GIBBS–DUHEM INTEGRATION OF A MELTING CURVE: Al TO 100 GPa, STATIC LOADING

Conventions. One component, N atoms, N large. β = 1/(kT). Lower-case h, v, s, u are enthalpy, volume, entropy and potential energy per atom; μ is the Gibbs energy per atom. Δ means liquid minus solid. λ is a parameter in the potential energy U_λ: λ = 0 is a cheap reference potential, λ = 1 the first-principles one. Premises: classical nuclei, and a U_λ that does not depend on T or p.

PROBLEM 1. How does βμ of one phase change with β, p and λ?

Solution. At fixed N, T and p the partition function of a phase is

Y = C ∫dV ∫dΓ exp[−β(H_λ + pV)], βNμ = −ln Y.

H_λ is kinetic energy plus U_λ. The integral runs over the configurations of that phase. C and the limits of this region are taken independent of β, p and λ. Differentiate −ln Y:

∂/∂β gives ⟨H_λ + pV⟩ = Nh
∂/∂p gives β⟨V⟩ = βNv
∂/∂λ gives β⟨∂U_λ/∂λ⟩ = βN⟨∂u/∂λ⟩

Divide by N:

d(βμ) = h dβ + βv dp + β⟨∂u/∂λ⟩ dλ. (1)

All three coefficients are averages from one simulation of one phase. No free energy is needed for them.

PROBLEM 2. Find the slopes of the coexistence line in p and in λ.

Solution. Both phases share T, p and λ, and coexistence means Δ(βμ) = 0. Along the line dΔ(βμ) = 0, so by (1)

Δh dβ + βΔv dp + βΔ⟨∂u/∂λ⟩ dλ = 0. (2)

Fixed λ, with Δv ≠ 0 and p > 0:

d ln p/dβ = −Δh/(βpΔv).

This is the Gibbs–Duhem form of the Clapeyron equation. With dβ = −β dT/T and Δh ≠ 0 it becomes

dT/dp = TΔv/Δh, (3)

which can also be started at p = 0, where ln p cannot.

Fixed p:

dT/dλ = TΔ⟨∂u/∂λ⟩/Δh. (4)

Equation (4) carries a known melting point from one potential to another. If the change of potential raises the energy of the liquid more than that of the solid, and Δh > 0, melting moves up in temperature.

PROBLEM 3. The free-energy calculation for the starting point returns Δ(βμ) too high by ε. The later averages are accurate. What happens to the melting curve?

Solution. The start is placed where the computed Δ(βμ) vanishes. The true value there is −ε. Steps (3) and (4) obey (2) at whatever point they are evaluated, and (2) says that Δ(βμ) does not change. The integration therefore follows the line Δ(βμ) = −ε instead of Δ(βμ) = 0. The error is conserved.

Convert it to temperature at given p and λ. To first order in ε, (1) gives −ε = Δh δβ = −Δh δT/(kT²), so

δT = kT²ε/Δh. (5)

At a given temperature a small Δh means a large δT. Along a curve, what counts is T²/Δh: δT can grow even while Δh grows.

PROBLEM 4. Solve (3) and (4) in closed form for a model pair of phases with these properties: each volume depends on p alone; the heat capacities c_p are equal; Δ⟨∂u/∂λ⟩ = w is constant.

Solution. Δs is constant, because

∂Δs/∂p = −∂Δv/∂T = 0
∂Δs/∂T = Δc_p/T = 0
∂Δs/∂λ = −∂w/∂T = 0

Let T₀ be the melting temperature at p = 0, λ = 0. Integrating dΔμ = −Δs dT + Δv dp + w dλ from there gives

Δμ = Δh − TΔs, Δh = T₀Δs + λw + W(p), W(p) = ∫₀ᵖ Δv dp′.

Now (3) and (4) together read

d ln T = (Δv dp + w dλ)/Δh = dΔh/Δh.

So T/Δh is constant on any path in the (p, λ) plane. With the correct start,

T = Δh/Δs. (6)

With the faulty start of Problem 3, Δh/(kT) − Δs/k = −ε, hence

T = Δh/(Δs − kε), for kε < Δs. (7)

The whole curve is too high by one common factor. To first order δT = kTε/Δs, which is (5) with Δh = TΔs.

For the volumes let each bulk modulus rise linearly with pressure, B + B′p. Integrating −v dp/dv = B + B′p gives the Murnaghan form

v(p) = v(0)(1 + B′p/B)^(−1/B′)

and, for B′ ≠ 1,

∫₀ᵖ v dp′ = v(0) B/(B′ − 1) · [(1 + B′p/B)^(1 − 1/B′) − 1]. (8)

W is (8) for the liquid minus (8) for the solid.

PROBLEM 5. Apply this to an Al-like model: melting point of the reference potential, transfer to λ = 1, melting curve to 100 GPa, and the effect of a faulty start.

Data. For a cubic crystal B = (C₁₁ + 2C₁₂)/3. The compiled room-temperature constants of fcc Al, C₁₁ = 106.75 GPa and C₁₂ = 60.41 GPa (listed by Blaschke), give B = 75.86 GPa. The model solid keeps this modulus at p = 0 for all T.

Assumed parameters:
- T₀ = 850 K, Δs = 1.4 k, w = 10 meV
- solid volume at p = 0: 17.5 Å³ per atom
- liquid volume at p = 0: 1.06 times that of the solid
- liquid modulus at p = 0: 0.9 times that of the solid
- B′ = 4 for both phases

The temperatures below are therefore those of the model, not measured or predicted melting points of Al.

Solution, step 1: change the potential at p = 0. The reference has Δh = T₀Δs = 103 meV. Adding w gives 113 meV. By (6) the melting temperature moves from 850 K to 933 K.

Step 2: raise the pressure at λ = 1. The ratio of liquid to solid volume falls with p towards 1.032, which exceeds 1. So Δv stays positive and the curve rises throughout. Equations (6) and (8) give:

p (GPa) | Δv (Å³) | Δh (meV) | Δv/Δh (1/GPa) | T (K)
0 | 1.05 | 113 | 0.0582 | 932.9
25 | 0.622 | 234 | 0.0166 | 1937
50 | 0.503 | 320 | 0.00980 | 2654
75 | 0.442 | 393 | 0.00702 | 3261
100 | 0.405 | 459 | 0.00550 | 3808

Taking the steps in the other order, pressure first and potential second, ends at the same temperature, since T/Δh is constant on either path.

Step 3: replace the closed form by a finite set of pressures. Simulations would supply Δv and Δh at chosen points, and ln T would follow by quadrature of Δv/Δh. Simpson's rule on the five equally spaced pressures of the table ends at 4109 K, which is 301 K too high. Nine equally spaced pressures end at 3858 K, too high by 50.4 K, less than a quarter of the former excess. The integrand drops most steeply in the first interval of the table, so extra points belong at low pressure.

This error differs in kind from a faulty start. It is made on the way and changes Δ(βμ): with five pressures the path ends at Δ(βμ) = −0.103 instead of 0.

Step 4: start wrongly. Let the liquid–solid free-energy difference of the reference potential be too high by an assumed 2 meV per atom. Dividing by kT₀ gives ε = 0.0273. By (5):

at p = 0, λ = 0: δT = 16.6 K
at 100 GPa, λ = 1: δT = 74.3 K

Equation (7), without the expansion in ε, gives 75.7 K at the upper end. Between the two points Δh grows by a factor of 4.48, and T by the same factor. T² grows by the square of it, so δT grows by 4.48.

The gap between the two melting curves widens with pressure, from 101 K at p = 0 to 411 K at 100 GPa. Both curves are for λ = 1 and follow (6) and (7) with the parameters of the model; for the upper one the free-energy difference of the reference potential is too high by 10 meV per atom, five times the error assumed above, to make the gap visible. The ratio of the two temperatures is 1.11 at every pressure.

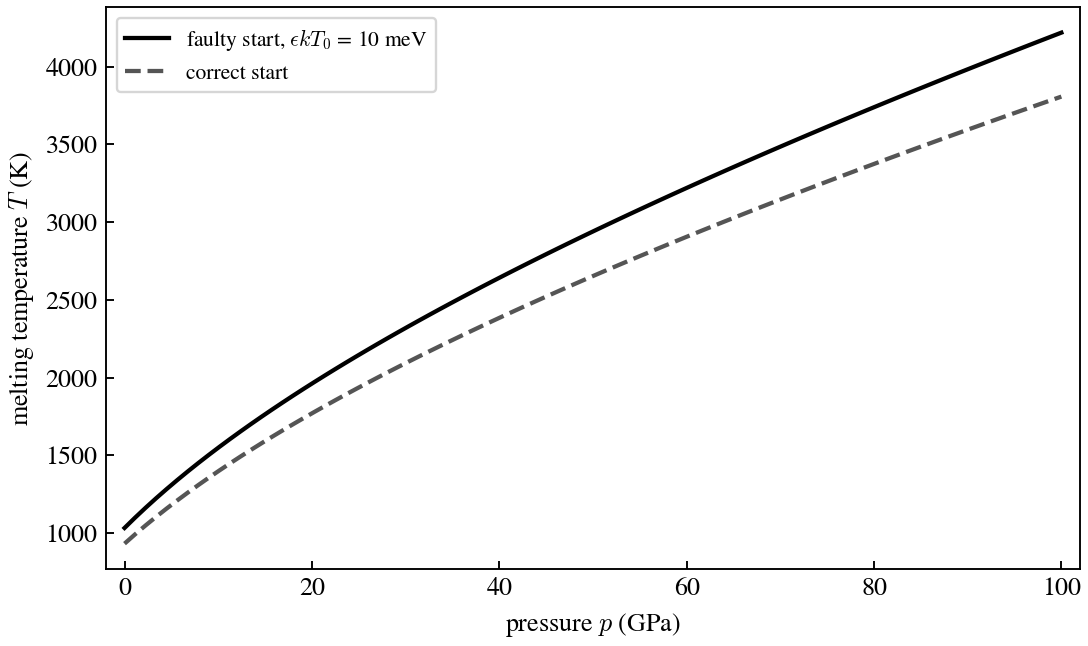

Result. One coexistence point, carried by (4) to the first-principles potential and by (3) to high pressure, fixes the whole melting curve. Its error in Δ(βμ) is carried along unchanged, and kT²/Δh sets what that error costs in kelvin.